# Phosphorus balance for Ni₃P beneath Ni₃Sn₄

## Question

A flat Ni-P plating with phosphorus atomic fraction $x<1/4$ reacts with a liquid SnBi solder at 180 °C. The solder is presaturated with nickel. The consumed plating converts wholly to Ni₃P, and the nickel set free forms Ni₃Sn₄.

1. Derive the thickness ratio of the Ni₃P layer to the Ni₃Sn₄ layer.
2. Show that the ratio does not depend on how much plating has been consumed, and find what replaces $x$ if the phosphorus content varies with depth.
3. Find $x$ from a known thickness ratio, and find how strongly the ratio responds to $x$.
4. Evaluate the layers for a plating specified by its phosphorus mass fraction.

## Premises and conventions

**Amounts.** All amounts are in moles per unit area of the flat contact. $N$ is the amount of atoms, Ni and P together, in the plating that has been consumed. Thus it contained $xN$ of phosphorus and $(1-x)N$ of nickel. The amounts of product, $n_1$ for Ni₃P and $n_2$ for Ni₃Sn₄, count formula units.

**Volumes.** $V_1$ and $V_2$ are the volumes per mole of formula units of Ni₃P and Ni₃Sn₄. $V_0$ is the volume per mole of atoms of Ni-P. All three refer to the reaction temperature.

**Geometry.** Both products are flat, continuous and free of pores. They cover the same area as the plating they replace. Their thicknesses are $h_1$ and $h_2$, taken at the end of the isothermal reaction, before cooling.

**Phosphorus.** All phosphorus from the consumed plating is in Ni₃P. None enters the solder, the Ni₃Sn₄ or a further phase.

**Nickel.** The consumed plating is the sole source of nickel for the two products. Its nickel is in Ni₃P, in Ni₃Sn₄ or in the liquid. Let $N_L$ be the net amount that passes into the liquid. Presaturation is used here in the following sense: the nickel content of the liquid per unit area is the same before and after the reaction, so $N_L=0$. This value is inserted after the balance has been written, to show where the premise acts.

**Tin and bismuth.** The solder supplies all the tin that the reaction needs. Bismuth enters neither product. Any Ni₃Sn₄ present before the reaction is excluded from $h_2$.

## Solution to part 1

### Step 1: phosphorus fixes the amount of Ni₃P

One formula unit of Ni₃P contains one phosphorus atom. Since all the phosphorus is in this phase,

$$
n_1=xN .
$$

### Step 2: nickel retained and nickel set free

Each formula unit of Ni₃P also contains three nickel atoms. The phosphide therefore retains the amount $3n_1=3xN$ of nickel. Subtracting this from the nickel originally present gives the amount set free:

$$
N_{\mathrm{free}}=(1-x)N-3xN=(1-4x)N .
$$

The condition $x<1/4$ makes this amount positive. At $x=1/4$ the plating has the composition of Ni₃P itself, and its conversion frees no nickel.

### Step 3: the free nickel fixes the amount of Ni₃Sn₄

One formula unit of Ni₃Sn₄ contains three nickel atoms. The free nickel is divided between this compound and the liquid:

$$
(1-4x)N=3n_2+N_L .
$$

With $\varphi=N_L/N$, this gives

$$
n_2=\frac{1-4x-\varphi}{3}\,N .
$$

The presaturation premise sets $\varphi=0$. Therefore

$$
n_2=\frac{1-4x}{3}\,N .
$$

The factor 3 in the denominator converts nickel atoms into formula units. It is required because $V_2$ is the volume per mole of Ni₃Sn₄ formula units, not per mole of nickel.

### Step 4: the tin balance closes the reaction

Each formula unit of Ni₃Sn₄ takes four tin atoms from the solder. The tin consumed is

$$
n_{\mathrm{Sn}}=4n_2=\frac{4(1-4x)}{3}\,N .
$$

For one mole of plating atoms, the complete reaction is

$$
\mathrm{Ni}_{1-x}\mathrm{P}_x+\frac{4(1-4x)}{3}\,\mathrm{Sn}
\longrightarrow
x\,\mathrm{Ni_3P}+\frac{1-4x}{3}\,\mathrm{Ni_3Sn_4}.
$$

The elements can be counted on both sides:

| Element | Left side | Right side |
|---|---:|---:|
| P | $x$ | $x$ |
| Ni | $1-x$ | $3x+(1-4x)=1-x$ |
| Sn | $4(1-4x)/3$ | $4(1-4x)/3$ |

Each element balances, so the coefficients satisfy all three conservation conditions.

### Step 5: amounts become thicknesses

For a flat, pore-free layer, the volume per unit area equals the thickness. The amount per unit area times the molar volume therefore gives

$$
h_1=n_1V_1=xNV_1,
$$

$$
h_2=n_2V_2=\frac{1-4x}{3}\,NV_2 .
$$

Both products cover the same area, so no area factor remains when the thicknesses are divided. The common amount $N$ also cancels:

$$
\boxed{\;\frac{h_1}{h_2}
=\frac{h_{\mathrm{Ni_3P}}}{h_{\mathrm{Ni_3Sn_4}}}
=\frac{3x\,V_{\mathrm{Ni_3P}}}{(1-4x)\,V_{\mathrm{Ni_3Sn_4}}}\;}
$$

This is the required ratio, for $0<x<1/4$ and the stated premises.

### Step 6: the role of presaturation

If the liquid takes up nickel, $\varphi$ is positive. Using the general form of $n_2$ from Step 3 gives

$$
\frac{h_1}{h_2}=\frac{3xV_1}{(1-4x-\varphi)V_2},
\qquad 0\le\varphi<1-4x .
$$

Uptake by the liquid leaves $h_1$ unchanged and reduces $h_2$. The ratio then exceeds the boxed value. Setting $\varphi=0$ recovers the boxed result.

## Solution to part 2

### Partial consumption of the plating

Let a thickness $s$ of uniform plating have been consumed. Its amount of atoms per unit area is $N=s/V_0$. Substitution into the two layer thicknesses gives

$$
h_1=\frac{xV_1}{V_0}\,s,
\qquad
h_2=\frac{(1-4x)V_2}{3V_0}\,s .
$$

Both are proportional to $s$. Their ratio is therefore the same at every stage $s>0$ at which the premises hold. The remaining plating does not enter the balance, because it supplies no nickel or phosphorus to the products.

Differentiation with respect to time gives

$$
\frac{dh_1/dt}{dh_2/dt}=\frac{3xV_1}{(1-4x)V_2}
$$

whenever $ds/dt\ne0$. No rate law for $s(t)$ was needed: the balance fixes the relative growth of the layers, while $s(t)$ sets their absolute growth.

### Phosphorus content that varies with depth

Let $c(z)$ be the amount of plating atoms per unit volume at depth $z$, and let $x(z)<1/4$ be the local phosphorus fraction. For a consumed thickness $s$,

$$
N=\int_0^s c(z)\,dz,
\qquad
\bar x=\frac{1}{N}\int_0^s c(z)x(z)\,dz .
$$

The phosphorus balance becomes

$$
n_1=\int_0^s c(z)x(z)\,dz=\bar xN .
$$

The nickel balance, with no net uptake by the liquid, becomes

$$
n_2=\frac13\int_0^s c(z)\,[1-4x(z)]\,dz
=\frac{1-4\bar x}{3}\,N .
$$

Hence

$$
\frac{h_1}{h_2}=\frac{3\bar xV_1}{(1-4\bar x)V_2}.
$$

The replacement for $x$ is the mean weighted by the amount of atoms. It must be taken over the consumed depth, since material below that depth has contributed nothing to either layer. If $c$ is constant, $\bar x$ reduces to the ordinary depth average.

## Solution to part 3

### Finding the phosphorus fraction

Write $\rho=h_1/h_2$. Multiplying the boxed equation by its denominator gives

$$
\rho(1-4x)V_2=3xV_1 .
$$

Collecting the terms in $x$ gives

$$
\rho V_2=x(3V_1+4\rho V_2),
$$

and therefore

$$
x=\frac{\rho V_2}{3V_1+4\rho V_2}.
$$

For positive $\rho$, the denominator exceeds $4\rho V_2$. The result thus lies between 0 and 1/4, as required.

The two layers have equal thickness when $\rho=1$. The corresponding phosphorus fraction is

$$
x_{\mathrm{eq}}=\frac{V_2}{3V_1+4V_2}.
$$

### Response to a change in composition

At fixed molar volumes,

$$
\frac{d\rho}{dx}
=\frac{3V_1}{V_2}\,
\frac{(1-4x)+4x}{(1-4x)^2}
=\frac{3V_1}{V_2(1-4x)^2}>0 .
$$

The ratio rises with phosphorus content. Consequently, the Ni₃Sn₄ layer is the thicker one for $x<x_{\mathrm{eq}}$, and the Ni₃P layer is the thicker one for $x>x_{\mathrm{eq}}$.

The relative response follows by multiplying the derivative by $x/\rho$:

$$
\frac{d\ln\rho}{d\ln x}=\frac{1}{1-4x}.
$$

This factor exceeds 1 for every $x$ between 0 and 1/4. It grows without bound as $x$ approaches 1/4 from below, because the nickel available for Ni₃Sn₄ then tends to zero.

## Solution to part 4

### Data for the model contact

Consider a model Ni-P/SnBi contact held at 180 °C, with the premises above. The consumed plating has a given thickness of 1000 nm and a given phosphorus mass fraction $w$ of 8 %. The molar volumes are assumed parameters:

| Quantity | Assumed value |
|---|---:|
| $V_0$, per mole of Ni-P atoms | 7 cm³/mol |
| $V_1$, per mole of Ni₃P | 27 cm³/mol |
| $V_2$, per mole of Ni₃Sn₄ | 75 cm³/mol |

The given atomic masses are 30.974 amu for P, 58.693 amu for Ni and 118.71 amu for Sn.

### From mass fraction to atomic fraction

The balance requires an atomic fraction. Dividing each element's mass share by its atomic mass gives quantities proportional to the numbers of atoms:

$$
x=\frac{w/m_{\mathrm P}}
{w/m_{\mathrm P}+(1-w)/m_{\mathrm{Ni}}}.
$$

This yields $x$ = 0.141. The condition $x<1/4$ is equivalent to

$$
w<\frac{m_{\mathrm P}}{m_{\mathrm P}+3m_{\mathrm{Ni}}},
$$

because the right side is the phosphorus mass fraction of Ni₃P. Its value is 15.0 %, so the given plating satisfies the condition.

### Amounts and thicknesses

With $s$ equal to the consumed thickness, $N=s/V_0$ is 0.143 mol/m². The balances then give:

| Quantity | Formula | Value |
|---|---|---:|
| Ni₃P formed | $n_1=xN$ | 0.0202 mol/m² |
| Ni₃Sn₄ formed | $n_2=(1-4x)N/3$ | 0.0207 mol/m² |
| Tin consumed | $n_{\mathrm{Sn}}=4n_2$ | 0.0827 mol/m² |
| Ni₃P thickness | $h_1=n_1V_1$ | 546 nm |
| Ni₃Sn₄ thickness | $h_2=n_2V_2$ | 1550 nm |

The boxed formula gives

$$
\frac{h_1}{h_2}=\frac{3xV_1}{(1-4x)V_2},
$$

with the value 0.352. The quotient of the two tabulated thicknesses agrees with it.

### Checks and interpretation

Mass provides a check on the amounts. The consumed plating and tin together have a mass of 17.6 g/m². The two products together have a mass of 17.6 g/m², as conservation requires.

For the assumed molar volumes, equal thicknesses would require $x_{\mathrm{eq}}$ = 0.197. The plating has a smaller phosphorus fraction, so its Ni₃Sn₄ layer is thicker than its Ni₃P layer.

The relative response $1/(1-4x)$ is 2.30. To first order, a small relative change in $x$ is multiplied by this factor in the thickness ratio.

The plot below shows the thickness ratio $h_1/h_2$ against $x$ for the assumed molar volumes $V_1$ = 27 cm³/mol and $V_2$ = 75 cm³/mol, with no net nickel uptake by the liquid. The curve steepens as $x$ approaches 1/4 and crosses the line of equal thickness at $x_{\mathrm{eq}}$. The model plating lies to the left of this crossing, where the Ni₃Sn₄ layer is the thicker one.

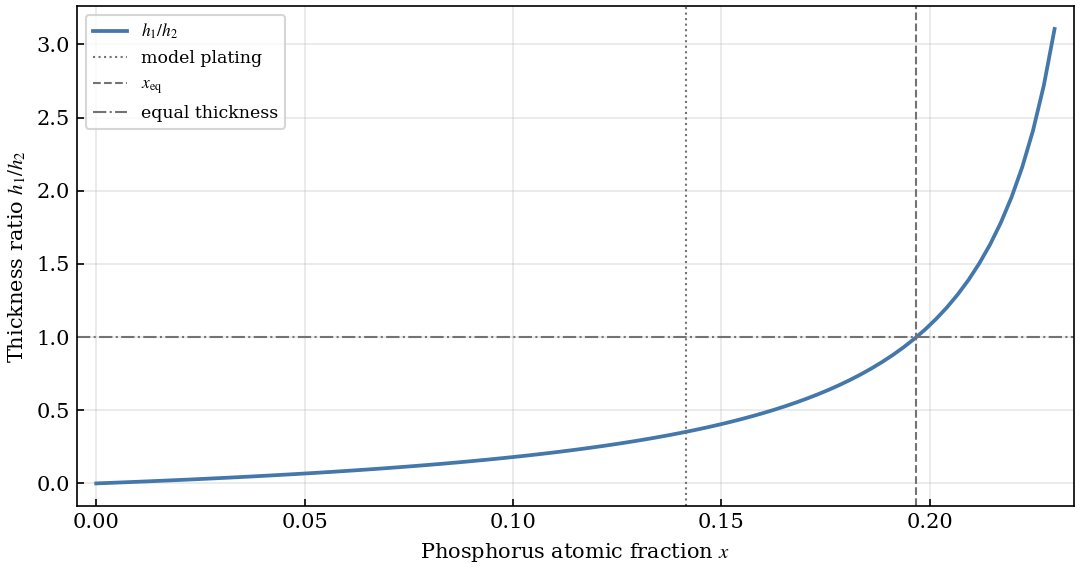

**Final answer:** the model contact has a Ni₃P layer of 546 nm beneath a Ni₃Sn₄ layer of 1550 nm, with a thickness ratio of 0.352. These values belong to the model with its assumed molar volumes.